# Field enhancement at a rounded guard-ring edge

A guard ring is a p⁺ region that surrounds the rim of a metal contact on n-type semiconductor. Where the ring's junction bends up to the surface, its depletion layer is curved, and the peak field there differs from the planar value. This page calculates that field for a shallow B-implanted ring in n-Ge. It first shows an attempt that fails because it takes the depletion width from the planar formula.

## Model and conventions

- The ring edge is straight along its length. In cross-section the junction is an arc of radius $r$, treated as part of a full cylinder, so the field is radial.
- The p⁺ side is an equipotential and takes up no depletion width (one-sided junction).
- The n side has a uniform density $N$ of ionised donors. It is fully depleted for $r<\rho<d$ and neutral for $\rho>d$, where $\rho$ is the distance from the axis of the arc.
- $V$ is the total junction voltage: built-in potential plus reverse bias.
- $E$ is the magnitude of the field, which points inwards, towards the p⁺ side. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and $q$ is the elementary charge.

| Quantity | Value | Origin |
|---|---|---|
| $V$ | 10 V | given |
| $\varepsilon_r$ of Ge at 300 K | 16.2 | compiled value, Ioffe Institute |
| $N$ | 10¹⁵ cm⁻³ | assumed |
| $r$ | 500 nm | assumed |

Since $N$ and $r$ are assumed, the fields below are results of this model ring.

Gauss's law for the inward field reads

$$-\frac{1}{\rho}\frac{d(\rho E)}{d\rho}=\frac{qN}{\varepsilon},\qquad E(d)=0 .$$

Integrating from $\rho$ to $d$ gives

$$E(\rho)=\frac{qN}{2\varepsilon}\,\frac{d^2-\rho^2}{\rho}.$$

This falls as $\rho$ grows, so the peak lies at the junction:

$$E_{\rm pk}=\frac{qN(d^2-r^2)}{2\varepsilon r}.\tag{1}$$

What remains is to find $d$ at the given voltage.

## Wrong attempt: do not use

> **This derivation is wrong, and so is its result.**
>
> A planar one-sided junction at voltage $V$ has the depletion width and peak field
>
> $$W_p=\sqrt{\frac{2\varepsilon V}{qN}},\qquad E_p=\frac{qNW_p}{\varepsilon}.$$
>
> The depletion layer around the arc therefore ends at
>
> $$d=r+W_p .$$
>
> Inserting this in (1) gives
>
> $$E_{\rm wrong}=\frac{qN}{2\varepsilon r}\left(2rW_p+W_p^2\right)=E_p\left(1+\frac{W_p}{2r}\right).$$
>
> With $W_p=$ 4230 nm and $E_p=$ 4.73 × 10⁴ V/cm, the claimed peak field is 2.47 × 10⁵ V/cm.

The result has the right units, exceeds the planar field and tends to it for $r\gg W_p$. None of these three checks exposes the mistake.

## The symptom

The field must integrate to the voltage that was put in. For any outer radius $d$,

$$V(d)=\int_r^d E\,d\rho=\frac{qN}{2\varepsilon}\left[d^2\ln\frac{d}{r}-\frac{d^2-r^2}{2}\right].\tag{2}$$

With $d=r+W_p$ this integral is 21.9 V, whereas the junction voltage is 10 V. The attempt has solved the problem for a different voltage.

## The faulty line

The faulty line is $d=r+W_p$. The width $W_p$ comes from the planar relation $V=qNW_p^2/(2\varepsilon)$, which does not hold around an arc.

To see the direction of the error, write the field as an integral over the charge outside $\rho$ and exchange the order of integration:

$$V(d)=\frac{qN}{\varepsilon}\int_r^d\frac{d\rho}{\rho}\int_\rho^d\rho'\,d\rho'
=\frac{qN}{\varepsilon}\int_r^d\rho'\ln\frac{\rho'}{r}\,d\rho'.$$

In the planar junction the corresponding weight is the distance $\rho'-r$ from the junction. Put $x=\rho'/r$. The functions $x\ln x$ and $x-1$ are both zero at $x=1$, and their difference has the derivative $\ln x>0$ for $x>1$. Hence

$$\rho'\ln\frac{\rho'}{r}>\rho'-r\qquad(\rho'>r).$$

Each layer of donors contributes more voltage around the arc than at the same distance from a plane. A depletion layer of width $W_p$ therefore carries more than $V$, and the correct layer is thinner: $d-r<W_p$. Because (1) rises with $d$, the attempt overestimates the peak field for every finite $r$.

## Mended derivation

### Find the outer radius from the voltage

Set $V(d)=V$ in (2), and define

$$s=\frac{d^2}{r^2},\qquad a=\frac{W_p}{r}.$$

Equation (2) becomes $V=\dfrac{qNr^2}{4\varepsilon}(s\ln s-s+1)$. The definition of $W_p$ gives $V=\dfrac{qNr^2a^2}{2\varepsilon}$. Equating the two,

$$s\ln s-s+1=2a^2.\tag{3}$$

Here $W_p$ serves as a measure of voltage; it is no longer the width of the curved layer. The left side is zero at $s=1$, has the derivative $\ln s>0$ for $s>1$ and grows without bound. There is thus one solution $s>1$ for each $a>0$.

It can be written in closed form. Rearrange (3) as $s(\ln s-1)=2a^2-1$ and put $y=\ln s-1$. Then

$$y\,e^y=\frac{2a^2-1}{e}.$$

Let $\Lambda$ be the principal branch of the Lambert function, defined by $\Lambda(z)e^{\Lambda(z)}=z$ with $\Lambda\ge-1$. The condition $s>1$ means $y>-1$, which selects this branch:

$$s=\exp\left[1+\Lambda\!\left(\frac{2a^2-1}{e}\right)\right],\qquad d=r\sqrt{s}.\tag{4}$$

### Compare with the planar field

Dividing (1) by $E_p$ and using (3) gives the enhancement factor

$$K=\frac{E_{\rm pk}}{E_p}=\frac{s-1}{2a}=\frac{s-1}{\sqrt{2(s\ln s-s+1)}}.\tag{5}$$

Its dependence on $s$ follows from

$$\frac{d\ln K^2}{ds}=\frac{(s+1)\ln s-2(s-1)}{(s-1)(s\ln s-s+1)}.$$

The denominator is positive for $s>1$. The numerator is $(s+1)$ times $\ln s-2(s-1)/(s+1)$, which is zero at $s=1$ and has the derivative

$$\frac{(s-1)^2}{s(s+1)^2}>0 .$$

So $K$ rises with $s$. By (3), $s$ rises with $a$. At fixed voltage and doping, a smaller radius therefore gives a larger peak field.

### Check the planar limit

For $r\gg W_p$, $s$ is close to 1. With $\delta=s-1$,

$$s\ln s-s+1=\frac{\delta^2}{2}-\frac{\delta^3}{6}+\dots$$

Equation (3) then gives $\delta=2a+\dots$, and (5) gives

$$K=1+\frac{\delta}{6}+\dots=1+\frac{W_p}{3r}+\dots\tag{6}$$

Thus $K\to1$ as $r/W_p\to\infty$. Since $K$ rises from this limit, $E_{\rm pk}>E_p$ at every finite radius.

The wrong attempt has $W_p/(2r)$ in place of the leading correction $W_p/(3r)$. It reaches the correct limit with the wrong slope. To leading order its relative error in the peak field is $W_p/(6r)$.

## Size of the error for the n-Ge ring

Equation (4), then (1), give for the model ring:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Depletion width $d-r$ (nm) | 4230 | 3000 |
| Voltage from (2) (V) | 21.9 | 10 |
| Peak field (V/cm) | 2.47 × 10⁵ | 1.34 × 10⁵ |
| Peak field over planar field | 5.23 | 2.84 |

The slip overestimates the peak field by 83.9 %. The ring is shallow in the sense that $r<W_p$, so this error has to be taken from the full solution (4) and not from the leading term $W_p/(6r)$.

Radius $r$ is varied in the plot from 500 nm to 50000 nm, with $V=$ 10 V, $N=$ 10¹⁵ cm⁻³ and $\varepsilon_r=$ 16.2 held fixed; the curves show the peak field over the planar field $E_p$. Both fall towards the planar value 1 as $r$ grows. The wrong attempt lies above the mended result throughout, and the gap is widest at the smallest radius.

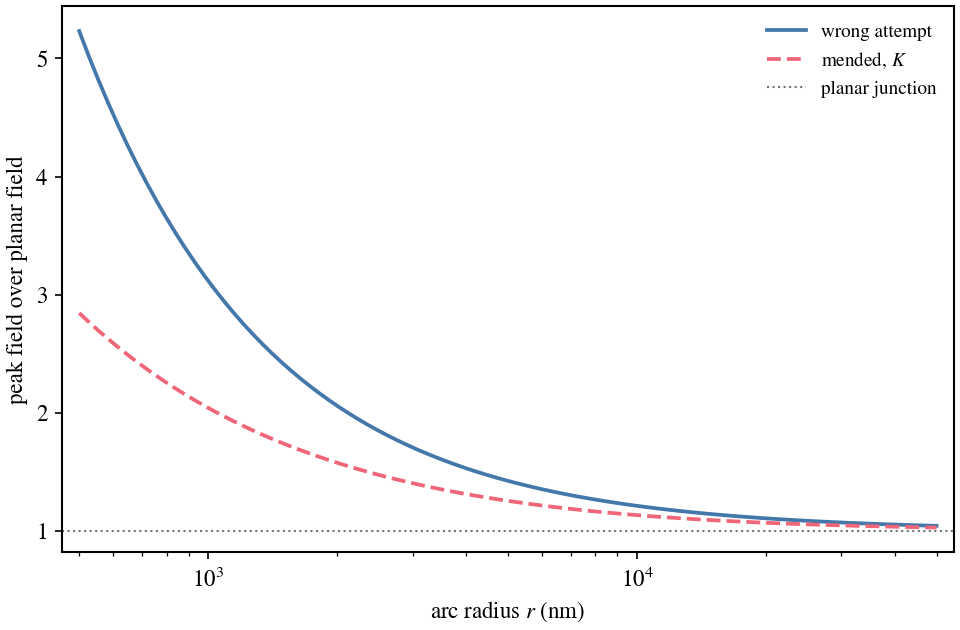

Two larger assumed radii, at the same voltage and doping, show the approach to the planar limit:

| $r$ (nm) | $W_p/r$ | $K$, mended | $K$, wrong | Error of the slip (%) |
|---|---|---|---|---|
| 500 | 8.46 | 2.84 | 5.23 | 83.9 |
| 5000 | 0.846 | 1.25 | 1.42 | 13.5 |
| 50000 | 0.0846 | 1.03 | 1.04 | 1.41 |

## Practice: radius for a chosen field factor

**Problem.** For the same voltage and doping, which radius gives a peak field of 1.2 times the planar field?

**Solution.** Call the chosen factor $g$. Squaring (5) gives an equation for $s$:

$$(s-1)^2=2g^2(s\ln s-s+1),\qquad s>1 .$$

Its solution is $s=$ 2.57. From (5), $a=(s-1)/(2g)$, and therefore

$$r=\frac{W_p}{a}=\frac{2gW_p}{s-1}.$$

This gives $r=$ 6470 nm.

The wrong formula $g=1+W_p/(2r)$ would demand $r=W_p/[2(g-1)]=$ 1.06 × 10⁴ nm. It asks for a larger radius than the chosen factor requires, because it overestimates the field at each radius.

**Check for your own calculation.** Insert the $d$ you have found in (2). If the result is not the junction voltage, the field from (1) belongs to another bias.